**Student:** GaAs at 900 K is covered with adsorbed GaCl. Why not set its coverage $q$ to 1 and read off which route removes the chlorine?

**Lecturer:** Test that on data made for this exercise and rounded as measurements are. Pressures are divided by 1 bar: $g$ for GaCl, $h=$ 0.81 for H₂, $a=$ 0.0016 for As₄. $S$ is adsorbed chlorine removed as GaCl₃ over that removed as HCl.

| $g$ | $S$ |
|---|---|
| 0.002 | 0.44 |
| 0.008 | 2.09 |

Each $S$ has an assumed independent standard error of 2 %; the pressures are taken as exact.

**Student:** Which rate laws?

**Lecturer:** We take

$$\mathrm{GaCl^*+\tfrac12H_2\to Ga^*+HCl},\qquad r_1=k_1q\sqrt h,$$
$$\mathrm{2GaCl^*+GaCl\to 2Ga^*+GaCl_3},\qquad r_2=k_2q^2g,$$

without reverse reactions. Both rates count adsorbed chlorine atoms, so $k_2$ includes the two removed per GaCl₃. With $\kappa=k_2/k_1$,

$$S=\frac{\kappa qg}{\sqrt h},\qquad S>1\iff qg>\frac{\sqrt h}{\kappa}.$$

**Student:** With $q=1$, I get $\kappa=S\sqrt h/g$: 198 from the first row, 235 from the second. They disagree.

**Lecturer:** By more than three standard errors of their logarithmic difference. So let $q$ vary. Each site is either empty or holds GaCl on arsenic, in equilibrium with GaCl and ¼ As₄:

$$\frac{q}{1-q}=bg,\qquad b=Ka^{1/4}.$$

For $bg\ll1$, $S\simeq\kappa K g^2a^{1/4}/\sqrt h$; for $bg\gg1$, $S\simeq\kappa g/\sqrt h$.

**Student:** Two unknowns, two rows. Define $y=g/(S\sqrt h)$. Then

$$y=\frac1{\kappa q}=\frac1\kappa\left(1+\frac1{bg}\right),$$

so $gy$ is linear in $g$, and

$$\kappa=\frac{g_2-g_1}{g_2y_2-g_1y_1},\qquad b=\frac{g_2y_2-g_1y_1}{g_1g_2(y_1-y_2)}.$$

That gives $\kappa=$ 251, $b=$ 1875 and $K=b/a^{1/4}=$ 9375. The coverages are 0.789 and 0.938.

**Lecturer:** Now find the crossover. Setting $S=1$ with $w=\sqrt h/\kappa$ gives $bg^2=w(1+bg)$, whose positive root is

$$g_*=\frac w2\left(1+\sqrt{1+\frac4{bw}}\right).$$

Here $g_*=$ 0.00406, with coverage $q_*=$ 0.884. GaCl₃ removal wins above this pressure.

**Student:** But your coverages are nearly equal. Surely the errors ruin everything?

**Lecturer:** Work to first order, with $\varepsilon_i=\delta S_i/S_i$. At fixed pressures $\delta\ln q=(1-q)\,\delta\ln b$, hence

$$\varepsilon_i=\delta\ln\kappa+(1-q_i)\,\delta\ln b.$$

Solving the pair,

$$\delta\ln b=\frac{\varepsilon_1-\varepsilon_2}{q_2-q_1},\qquad
\delta\ln\kappa=\frac{(1-q_1)\varepsilon_2-(1-q_2)\varepsilon_1}{q_2-q_1}.$$

Adding independent errors in quadrature gives 19 % for $b$, and equally for $K$, but 3.0 % for $\kappa$.

**Student:** So $K$ suffers from the small difference $q_2-q_1$. Doesn't $g_*$ inherit that?

**Lecturer:** Keep the correlation. Since $\partial\ln S/\partial\ln g=2-q$, holding $S=1$ requires

$$0=\delta\ln\kappa+(1-q_*)\,\delta\ln b+(2-q_*)\,\delta\ln g_*.$$

Substitution gives

$$\delta\ln g_*=-\frac{(q_2-q_*)\varepsilon_1+(q_*-q_1)\varepsilon_2}{(2-q_*)(q_2-q_1)}.$$

**Student:** The small denominator is still there.

**Lecturer:** So are small numerators. Because $q_1<q_*<q_2$, the factors $(q_2-q_*)/(q_2-q_1)$ and $(q_*-q_1)/(q_2-q_1)$ are positive and sum to 1: the crossover is interpolated. Its standard error is 1.3 %, smaller than that of either $\kappa$ or $K$.

The error dips between the two measured pressures, where $g_*$ lies, and rises on either side of them. The curve gives the standard error of the pressure at which $S$ reaches a chosen value, plotted against that pressure; the crossover is the case $S=1$. Held fixed are $h=$ 0.81, $a=$ 0.0016 and the error of 2 % in each measured $S$.

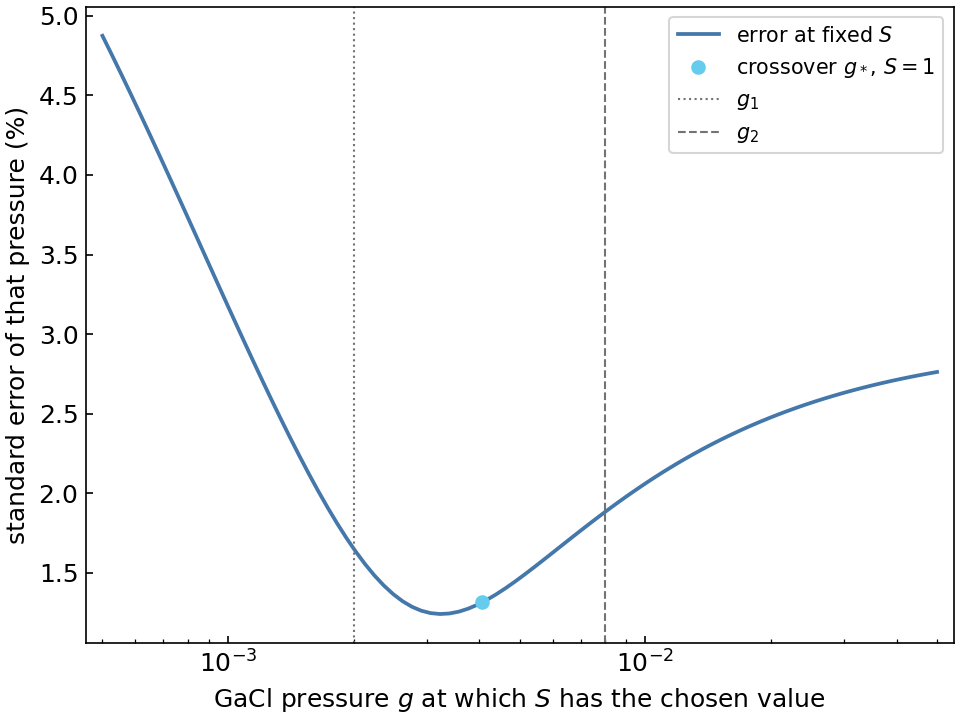

